# Adsorption-controlled pressure threshold in oxide polishing

**Claim.** A polymer in the slurry covers sites on an oxide film and protects them. Pad pressure weakens the adsorption. With nominal pressure $P$ and contact fraction $f$, the removal rate is

$$R=\frac{K_pPV}{1+Kc\,\exp\!\left(-\dfrac{Pw}{fkT}\right)},$$

and half of the sites under contact are clear at

$$P^*=\frac{fkT}{w}\ln(Kc),\qquad Kc>1 .$$

## 1. Symbols and premises

| Symbol | Meaning |
|---|---|
| $P$ | load divided by total film area |
| $f$ | fraction of film area in contact, $0<f\le 1$ |
| $p=P/f$ | local pressure in a contact |
| $V$ | sliding speed |
| $K_p$ | removal coefficient of a clear surface |
| $c$ | polymer concentration in the slurry |
| $K$ | adsorption constant at zero load |
| $w$ | extra gap volume needed by one occupied site |
| $\theta$ | fraction of contacted sites that are occupied |
| $k$, $T$ | Boltzmann constant, absolute temperature |

Pressures are those due to the pad load, in excess of the slurry's own pressure.

1. **Load.** The contacts carry the whole load, and all have the same local pressure. The fraction $f$ does not depend on $P$ (section 7 drops this condition).
2. **Sites.** The sites are identical and independent. Each holds zero or one polymer.
3. **Reservoir.** The slurry is an ideal dilute solution whose $c$ is unchanged by adsorption.
4. **Work.** Occupying a site under a contact pushes the pad back by a volume $w>0$, independent of $p$.
5. **Equilibrium.** Contacted sites are in adsorption equilibrium at the local pressure (section 8 gives the time condition).
6. **Removal.** An occupied site loses no oxide. A clear contacted surface obeys Preston's law with the local pressure: rate $K_p\,pV$.
7. $T$, $V$, $K_p$, $K$, $c$ and $w$ are held fixed while $P$ varies.

## 2. Local pressure

Take film area $A$. The load is $PA$ and the contact area is $fA$. Force balance gives

$$p\,fA=PA\quad\Rightarrow\quad p=\frac{P}{f}.$$

At equal nominal pressure, a larger contact fraction means a lower local pressure.

## 3. Occupancy under load

**Work term.** Let an occupied site raise the pad by $\delta h$ over an area $a_s$. The force on that area is $pa_s$, so the work against the load is

$$pa_s\,\delta h=pw,\qquad w=a_s\,\delta h .$$

**Free energy.** Let $g$ be the free energy of an occupied site minus that of an empty one, at zero load. Under load the difference is $g+pw$.

**Chemical potential.** For the ideal dilute slurry, with reference concentration $c_0$,

$$\mu=\mu_0+kT\ln\frac{c}{c_0}.$$

**Statistical weights.** An occupied site has taken one polymer from the reservoir. Relative to weight 1 for the empty site, its weight is

$$z=\exp\!\left(-\frac{g+pw-\mu}{kT}\right)
=\frac{c}{c_0}\,e^{(\mu_0-g)/kT}\,e^{-pw/kT}.$$

Collect the factors that contain neither $c$ nor $p$:

$$K=\frac{1}{c_0}\,e^{(\mu_0-g)/kT}\quad\Rightarrow\quad z=Kc\,e^{-pw/kT}.$$

The product $Kc$ is dimensionless.

**Probabilities.** The two weights sum to $1+z$, so

$$\theta=\frac{z}{1+z},\qquad 1-\theta=\frac{1}{1+z}.$$

Independence of the sites makes this single-site probability the mean coverage of all contacted sites. It is the Langmuir isotherm with a load-dependent adsorption constant $Ke^{-pw/kT}$.

**Sign check.** Since $w>0$, raising $p$ lowers $z$ and $\theta$. Load clears the surface.

## 4. Removal rate

Within a contact, the fraction $1-\theta$ is clear, so the local rate is $K_ppV(1-\theta)$. Outside the contacts the rate is zero. Averaging over the film area:

$$R=f\,K_p\,\frac{P}{f}\,V(1-\theta)=K_pPV(1-\theta).$$

The area factor $f$ cancels the $1/f$ of the local pressure. It survives in the exponent of $\theta$:

$$\boxed{R=\frac{K_pPV}{1+Kc\,e^{-Pw/(fkT)}}}$$

## 5. Half-clear pressure

Half of the contacted sites are clear when $1/(1+z)=1/2$, hence $z=1$:

$$Kc\,e^{-P^*w/(fkT)}=1 .$$

Taking logarithms,

$$\frac{P^*w}{fkT}=\ln(Kc)\quad\Rightarrow\quad
\boxed{P^*=\frac{fkT}{w}\ln(Kc)}$$

- $z$ falls strictly with $P$, so the solution is unique.
- $P^*>0$ requires $Kc>1$. For $Kc\le1$, at least half of the sites are clear already at zero load.
- $kT/w$ is an energy per volume, hence a pressure.
- The local pressure at half clearance is $p^*=P^*/f=(kT/w)\ln(Kc)$. It does not contain $f$.
- The statement concerns contacted sites.

At $P=P^*$ the removal rate is $K_pP^*V/2$: half the clear-surface rate at the same pressure.

## 6. Shape of the threshold

Define

$$P_0=\frac{fkT}{w},\qquad x=\frac{P}{P_0},\qquad a=\ln(Kc)=\frac{P^*}{P_0}>0 .$$

Then

$$\frac{R}{K_pVP_0}=r(x)=x\,s(x),\qquad s(x)=1-\theta=\frac{1}{1+e^{a-x}} .$$

**Low pressure.** At $x=0$, the product rule gives $r'(0)=s(0)=1/(1+Kc)$. The initial slope of $R$ against $P$ is therefore $K_pV/(1+Kc)$. The rate is positive at every $P>0$: $P^*$ marks a crossover, not a pressure below which removal stops.

**High pressure.** The shortfall from the clear-surface line is

$$x-r(x)=\frac{x}{1+e^{x-a}}<x\,e^{a-x}\to0\qquad(x\to\infty).$$

The curve approaches $R=K_pPV$, a line through the origin. It does not approach the shifted line $K_pV(P-P^*)$.

**Width.** Solve $s=q$ for $x$:

$$x=a+\ln\frac{q}{1-q}.$$

Between $q=1/10$ and $q=9/10$, the pressure changes by

$$\Delta P=2P_0\ln 9,\qquad \frac{\Delta P}{P^*}=\frac{2\ln9}{\ln(Kc)} .$$

The lower point lies at positive pressure if $Kc>9$. The relative width contains neither $f$ nor $w$: the contact fraction moves and stretches the crossover by the same factor.

**Logarithmic slope.** From $\ln r=\ln x-\ln(1+e^{a-x})$,

$$\frac{d\ln R}{d\ln P}=x\left(\frac1x+\frac{e^{a-x}}{1+e^{a-x}}\right)=1+x\theta .$$

At $P^*$, where $x=a$ and $\theta=1/2$, this equals $1+\tfrac12\ln(Kc)$. The rate there rises faster than in proportion to pressure.

**Steepest point.** Use $s'=s(1-s)$ and $s''=s(1-s)(1-2s)$:

$$r''=2s'+xs''=s(1-s)\,[\,2-x(2s-1)\,].$$

Since $2s-1=\tanh[(x-a)/2]$, the inflection satisfies

$$x_i\tanh\frac{x_i-a}{2}=2 .$$

- For $0<x\le a$ the left side is not positive, so there is no solution.
- For $x>a$ it rises strictly from zero without bound, so there is one solution.

Hence the steepest point lies above $P^*$. Beyond it, $r'$ falls strictly towards 1. The greatest slope of $R$ against $P$ therefore exceeds the clear-surface slope $K_pV$.

## 7. Role of the contact fraction

**Fixed $P$, different pads.** Keep all parameters except $f$. Because $x\propto1/f$, $dx/d\ln f=-x$. At fixed $P$, $d\ln R/dx=\theta$. Thus

$$\left(\frac{\partial\ln R}{\partial\ln f}\right)_P=-x\theta<0 .$$

A larger contact fraction lowers the removal rate and raises $P^*$ in proportion to $f$.

**Contact fraction that grows with load.** Replace the fixed $f$ by

$$f=f_1\left(\frac{P}{P_1}\right)^n,\qquad 0\le n<1,$$

where $f_1$ is the contact fraction at reference pressure $P_1$. Sections 2–4 hold at each $P$ with this $f$. The local pressure is

$$p=\frac{P_1}{f_1}\left(\frac{P}{P_1}\right)^{1-n}.$$

Setting $p=p^*$ gives

$$P^*=P_1\left(\frac{f_1p^*}{P_1}\right)^{1/(1-n)},$$

provided $f\le1$ there. For $n=0$ it returns $P^*=f_1p^*$.

**Proportional contact, $n=1$.** Now $p=P_1/f_1$ is independent of $P$. So is $\theta$, and $R$ is proportional to $P$. The pressure threshold disappears. A threshold in $P$ thus needs a local pressure that rises with $P$.

**High and low areas of a film.** Let two areas carry nominal pressures $P_u>P_d$ with the same fixed $f$. Their rate ratio is

$$\frac{R_u}{R_d}=\frac{P_u}{P_d}\;
\frac{1+e^{(P^*-P_d)/P_0}}{1+e^{(P^*-P_u)/P_0}} .$$

The second factor exceeds 1, because its numerator has the larger exponent. It is below $e^{(P_u-P_d)/P_0}$: multiplying the denominator by this exponential gives $e^{(P_u-P_d)/P_0}+e^{(P^*-P_d)/P_0}$, which exceeds the numerator. Adsorption therefore increases the rate contrast between the two areas beyond their pressure ratio.

## 8. Time condition for equilibrium

Let a contact stay on a film point for time $\tau$. During contact, take first-order site kinetics with constant coefficients:

$$\frac{d\theta}{dt}=k_ac(1-\theta)-k_d\theta,\qquad \frac{k_a}{k_d}=Ke^{-pw/kT}.$$

The second relation is detailed balance; it makes the stationary coverage equal to the $\theta$ of section 3, here written $\theta_e$. With $\lambda=k_ac+k_d$,

$$\theta(t)=\theta_e+(\theta_0-\theta_e)e^{-\lambda t}.$$

Let the point arrive with the zero-load coverage $\theta_0=Kc/(1+Kc)$. Averaging over the contact:

$$\bar\theta-\theta_e=(\theta_0-\theta_e)\,\frac{1-e^{-\lambda\tau}}{\lambda\tau}.$$

The relative loss of clear area, and so of removal, is

$$\frac{\bar\theta-\theta_e}{1-\theta_e}<\frac{\theta_0-\theta_e}{1-\theta_e}\,\frac1{\lambda\tau}\le\frac{\theta_0}{\lambda\tau}<\frac{1}{\lambda\tau}.$$

The middle step uses $\theta_0-\theta_e\le\theta_0(1-\theta_e)$, which holds because $\theta_0\le1$. Premise 5 is thus the limit $\lambda\tau\to\infty$, with relative error in $R$ below $1/(\lambda\tau)$.

## 9. Numerical illustration: soft pad, polymer-containing oxide slurry

**Model system.** The slurry is at 300 K with polymer concentration 0.1 mol/m³. The remaining parameters are assumed:

- adsorption constant $K$ = 120 m³/mol;
- gap volume $w$ = 20 nm³;
- soft-pad contact fraction $f$ = 0.05;
- comparison-pad contact fraction $f$ = 0.02;
- removal coefficient $K_p$ = 10⁻¹³ Pa⁻¹.

The sliding speed is 1 m/s. Both pads share all parameters except $f$, which is fixed for each pad. The contacts are taken to be in adsorption equilibrium.

**Step 1: adsorption strength.** $Kc$ = 12, so $\ln(Kc)$ = 2.48. The condition $Kc>1$ is met.

**Step 2: pressure scale.** For the soft pad, $P_0=fkT/w$ = 10.4 kPa.

**Step 3: half-clear pressure.** The soft pad gives $P^*$ = 25.7 kPa. The comparison pad gives 10.3 kPa. Their ratio is 2.50, equal to the ratio of contact fractions. Both reach half clearance at the same local pressure, 515 kPa.

**Step 4: removal rates.** Insert three nominal pressures into the boxed rate law:

| $P$ (kPa) | Soft pad: clear fraction | Soft pad: $R$ (nm/s) | Comparison pad: clear fraction | Comparison pad: $R$ (nm/s) |
|---:|---:|---:|---:|---:|
| 10 | 0.180 | 0.180 | 0.482 | 0.482 |
| 20 | 0.365 | 0.730 | 0.912 | 1.82 |
| 40 | 0.799 | 3.19 | 0.999 | 4.00 |

At 20 kPa the soft pad is below its half-clear pressure and the comparison pad is above its own. The soft pad then removes oxide at 0.400 times the comparison rate.

The removal rate $R$ is plotted against nominal pressure $P$ for the soft pad ($f$ = 0.05) and the comparison pad ($f$ = 0.02), with $T$ = 300 K, $Kc$ = 12, $w$ = 20 nm³, $K_p$ = 10⁻¹³ Pa⁻¹ and $V$ = 1 m/s held fixed. Each curve passes through half the clear-surface rate at its own $P^*$ and then approaches the line $K_pPV$. The soft pad does so at higher pressure, and its rate stays below that of the comparison pad.

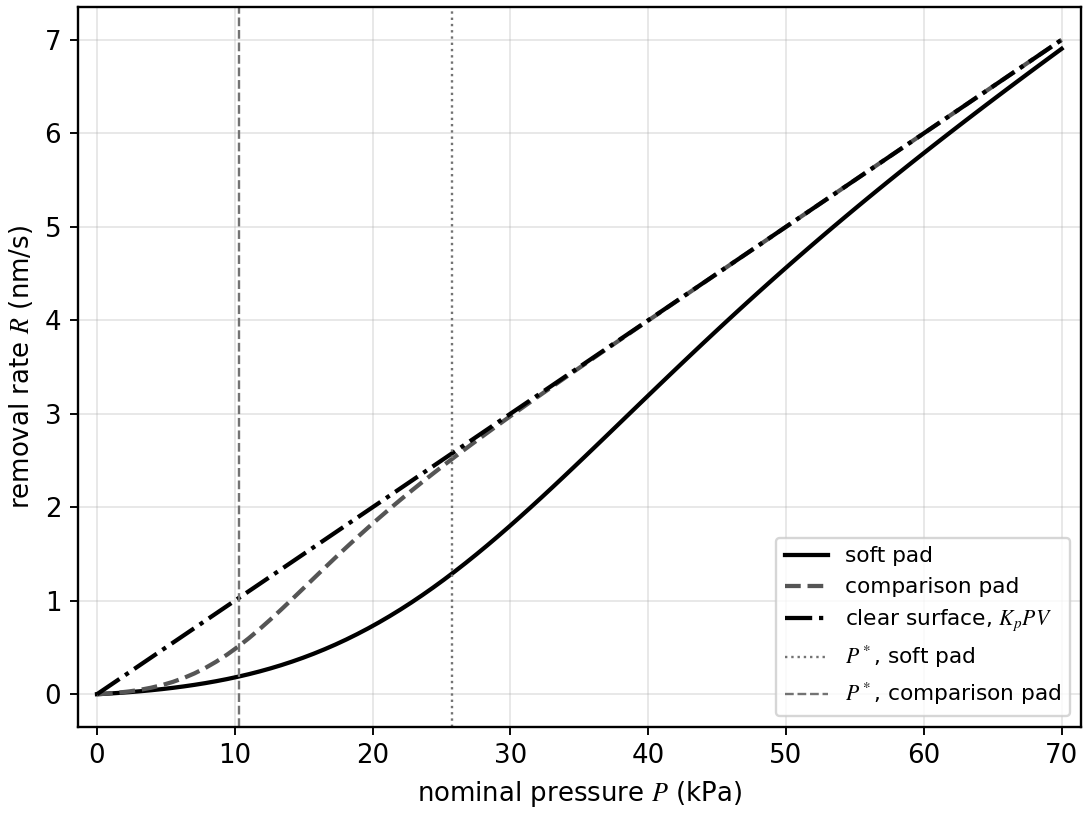

**Step 5: shape.** On the soft pad the logarithmic slope at $P^*$ is 2.24. The steepest point lies at 38.3 kPa, where the slope of $R$ against $P$ is 1.42 times $K_pV$. Between the first and last pressures in the table, $P$ rises by a factor of 4 and the soft-pad rate by a factor of 17.8.

For this model, the larger contact fraction moves the half-clear point from 10.3 kPa to 25.7 kPa.